# Appendix A. From bond contraction to interlayer contraction: a wrong attempt and its repair

## A.1 Model

The attempt in Section A.2 is **wrong**. It starts from the following model, which the repair retains. In the second-moment model atom $i$ has the energy

$$E_i=A\sum_j e^{-pr_{ij}}-B\Big(\sum_j e^{-2qr_{ij}}\Big)^{1/2},\tag{A1}$$

with $A,B>0$ and $p>q>0$. The sums run over nearest neighbours, whose list stays fixed as the atoms move. The atoms are static, and the total energy is $\sum_i E_i$. If all $Z$ bonds of an atom have the same length $r$,

$$E(r,Z)=AZe^{-pr}-B\sqrt Z\,e^{-qr}.\tag{A2}$$

The reference is the fcc crystal, with $Z_b=12$, bond length $r_b$ and binding energy $\varepsilon_b>0$ per atom. Its (111) planes are triangular nets spaced by $d_b=\sqrt{2/3}\,r_b$. Negative changes of length denote contraction. One such plane, kept flat and equilateral, is considered in three states:

- the **free monolayer**, free-standing with $Z=6$ and an adjustable lattice constant;
- the **held monolayer**, free-standing with $Z=6$ and the in-plane lattice constant fixed at $r_b$;
- the **top layer** of a (111) surface, with $Z=9$ and the in-plane lattice fixed by the bulk.

For a model of Au we assume $r_b$ = 2.9 Å, $pr_b$ = 10 and $qr_b$ = 4. The energy scale is set by the compiled room-temperature constants $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa (listed by Blaschke), taken as static values. All numerical results are the model's.

## A.2 The attempt (wrong)

**Step 1.** Setting $\partial E/\partial r=0$ in (A2) gives $pAZe^{-pr}=qB\sqrt Z\,e^{-qr}$, or $e^{(p-q)r}=pA\sqrt Z/(qB)$. Dividing by the same relation for the bulk,

$$\delta(Z)\equiv r(Z)-r_b=\frac{\ln(Z/Z_b)}{2(p-q)}.\tag{A3}$$

**Step 2.** At this length the repulsion is $q/p$ times the magnitude of the attraction. The binding energy is therefore $\varepsilon(Z)=(1-q/p)B\sqrt Z\,e^{-qr(Z)}$, and (A3) gives

$$\varepsilon(Z)=\varepsilon_b\left(\frac{Z}{Z_b}\right)^{(p-2q)/[2(p-q)]}.\tag{A4}$$

The curvature there is $\partial^2E/\partial r^2=pq\,\varepsilon(Z)>0$, so the stationary point is a minimum. With the fcc atomic volume $\Omega=r^3/\sqrt2$, the bulk modulus is

$$K=\Omega\,\frac{d^2E}{d\Omega^2}=\frac{\sqrt2\,pq\,\varepsilon_b}{9r_b}.$$

Equating this to $(C_{11}+2C_{12})/3$ = 173 GPa gives $\varepsilon_b$ = 4.18 eV.

**Step 3.** A layer with the bulk in-plane lattice is taken to reach the minimum (A3), (A4) by contracting along its normal. Its interlayer spacing $d$ is given the fractional contraction of the free bond:

$$\frac{\Delta d}{d_b}=\frac{\delta(Z)}{r_b},\qquad \varepsilon=\varepsilon(Z).\qquad\textbf{(wrong)}\tag{A5}$$

**Wrong answer.** The top layer has $\Delta d/d_b$ = −2.40 %. The held monolayer shrinks by 5.78 % of its nominal thickness $d_b$, has bonds of 2.73 Å and is bound by 3.73 eV per atom. Lying at the minimum of (A2), it carries no tension.

## A.3 The symptom

The held monolayer has no interlayer bond, so its energy (A1) contains no spacing $d$ that could relax. Its neighbours are $r_b$ apart in the plane. Even a relative displacement $h$ along the normal would give a bond of length $\sqrt{r_b^2+h^2}\ge r_b$. The claimed bond of 2.73 Å is thus shorter than its own projection on the plane, 2.9 Å, which is impossible.

The top layer shows the same inconsistency. Six of its nine bonds lie in the plane and keep the length $r_b$. The other three have the in-plane projection $r_b/\sqrt3$ and the length

$$s=\sqrt{r_b^2/3+d^2}.\tag{A6}$$

To first order $\Delta s/r_b=\tfrac23\,\Delta d/d_b$. The spacing (A5) then changes these three bonds by $\tfrac23\delta(9)$ and the mean of all nine by $\tfrac29\delta(9)$. The energy in (A5), however, presupposes that each of the nine changes by the full $\delta(9)$.

## A.4 The faulty line

The faulty line is (A5). Equations (A3) and (A4) are correct for a variation in which all $Z$ bonds change together. Uniform scaling provides that variation for the bulk crystal and for the free monolayer. A fixed in-plane lattice excludes it, so the constraint has to be imposed on (A1) before minimising. In addition, each interlayer bond enters the energy of a second-layer atom with twelve neighbours, which (A5) omits.

## A.5 The mended derivation

Bulk equilibrium eliminates $A$ and $B$ through

$$12Ae^{-pr_b}=\frac{q\,\varepsilon_b}{p-q},\qquad \sqrt{12}\,Be^{-qr_b}=\frac{p\,\varepsilon_b}{p-q}.\tag{A7}$$

**Free monolayer.** Equations (A3) and (A4) apply with $Z=6$, and the contraction lies in the plane. The lattice constant changes by $\delta(6)=-\ln2/[2(p-q)]$, or −5.78 %, to 2.73 Å. The exponent in (A4) is 0.167, and the binding energy is 3.73 eV per atom.

**Held monolayer.** All six bonds keep the length $r_b$. Inserting (A7) in (A2) gives the binding energy

$$\varepsilon_{\rm h}=\frac{\varepsilon_b}{p-q}\left(\frac{p}{\sqrt2}-\frac q2\right).\tag{A8}$$

With the area per atom $S=\sqrt3\,r^2/2$, the tension of the sheet at $r=r_b$ is

$$\tau=\frac{dE}{dS}=\frac{\sqrt2-1}{2\sqrt3}\,\frac{pq\,\varepsilon_b}{(p-q)\,r_b}>0.\tag{A9}$$

The contraction that the constraint prevents appears as a tensile stress.

**Top layer.** Let the outermost spacing vary while all deeper spacings are kept at $d_b$. Write $u=s-r_b$ and $w=e^{-2qu}$. A top atom has six bonds of length $r_b$ and three of length $s$. A second-layer atom has nine of length $r_b$ and three of length $s$. The energies of deeper atoms do not depend on $u$. By (A1) and (A7), one top atom and one second-layer atom together have the energy

$$U(u)=\frac{\varepsilon_b}{p-q}\left[\frac q4\left(5+2e^{-pu}\right)-\frac p2\left(\sqrt{2+w}+\sqrt{3+w}\right)\right].$$

Its derivative is

$$U'(u)=\frac{pq\,\varepsilon_b\,w}{2(p-q)}\left[\frac1{\sqrt{2+w}}+\frac1{\sqrt{3+w}}-e^{-(p-2q)u}\right].\tag{A10}$$

At $u=0$ the bracket equals $1/\sqrt3-1/2>0$, so the unrelaxed top layer is pulled inward for any $p>q$. For $p>2q$, as assumed here, the bracket increases monotonically with $u$ and tends to $-\infty$ as $u\to-\infty$. It therefore has a single root $u_0$, which is negative and minimises $U$:

$$e^{-(p-2q)u_0}=\frac1{\sqrt{2+e^{-2qu_0}}}+\frac1{\sqrt{3+e^{-2qu_0}}}.\tag{A11}$$

Equation (A6) converts this bond change into the interlayer relaxation,

$$\frac{\Delta d}{d_b}=\sqrt{1+\frac{3u_0}{r_b}+\frac{3u_0^2}{2r_b^2}}-1.\tag{A12}$$

Numerical solution of (A11) gives $u_0/r_b$ = −2.29 %, and hence $\Delta d/d_b$ = −3.45 %.

## A.6 Size of the error

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Held monolayer: bond length (Å) | 2.73 | 2.9 |
| Held monolayer: binding energy (eV per atom) | 3.73 | 3.54 |
| Held monolayer: tension (N/m) | 0 | 6.36 |
| Top layer: $\Delta d/d_b$ (%) | −2.40 | −3.45 |
| Top layer: $\Delta d$ (Å) | −0.0568 | −0.0818 |

For the held Au monolayer with $Z=6$, the attempt makes the bonds too short by 0.168 Å and misses the whole tension. It overbinds by $\varepsilon(6)-\varepsilon_{\rm h}$ = 0.191 eV per atom, which is the energy released when the in-plane constraint is removed. The cost of separating the crystal into held monolayers, 0.648 eV per atom, comes out too low by 30 %.

For the top layer, the attempt underestimates the inward relaxation by 31 %. At the wrong spacing an inward force $(d/s)\,U'$ = 0.107 eV/Å still acts on each top atom.

With the assumed parameters $u_0/\delta(9)$ = 0.955, so most of this error comes from the geometric conversion (A12), whose first-order form is $\Delta d/d_b=\tfrac32\,u_0/r_b$. Multiplying (A5) by $\tfrac32$ is nevertheless no general repair. For $q\to0$ at fixed $p$, equations (A3) and (A11) give

$$\frac{u_0}{\delta(9)}\to\frac{2\ln\left(1/\sqrt3+1/2\right)}{\ln(4/3)},$$

which equals 0.518. 

The plot below shows the top-layer relaxation $\Delta d/d_b$ against $qr_b$ at fixed $pr_b$ = 10, up to $q=p/2$, for the mended result (A12), the attempt (A5) and the attempt multiplied by $\tfrac32$. The attempt overestimates the contraction at small $q$ and underestimates it at large $q$, so no constant factor can repair it. The rescaled curve crosses the mended one close to the assumed $qr_b$ = 4 and departs from it on either side.

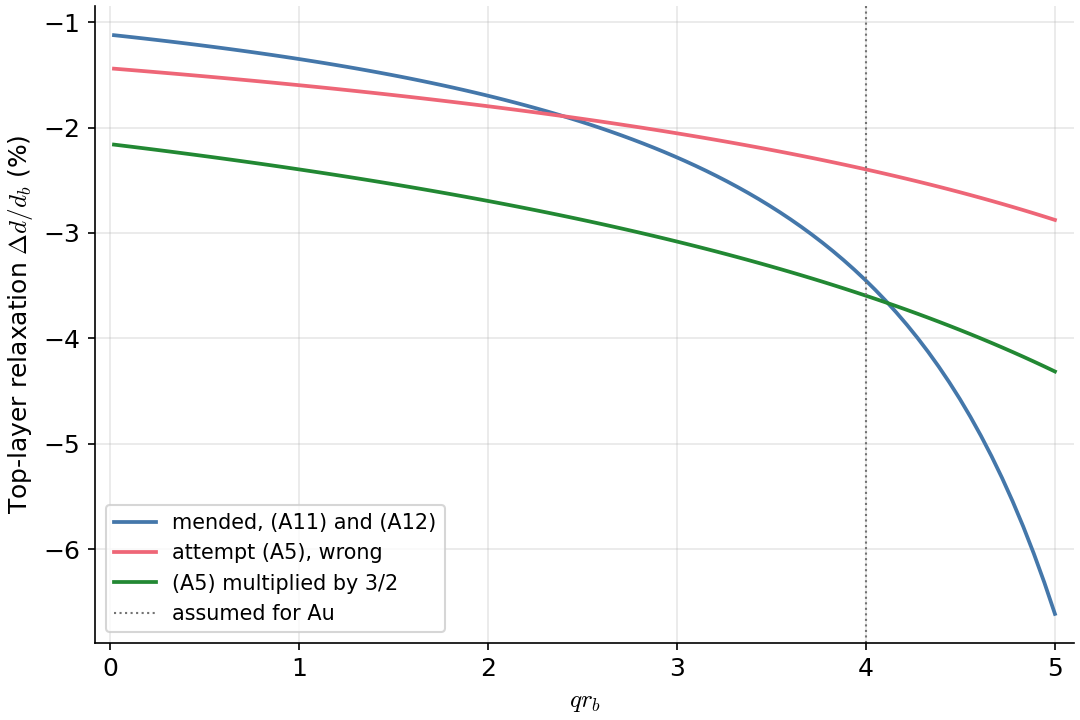

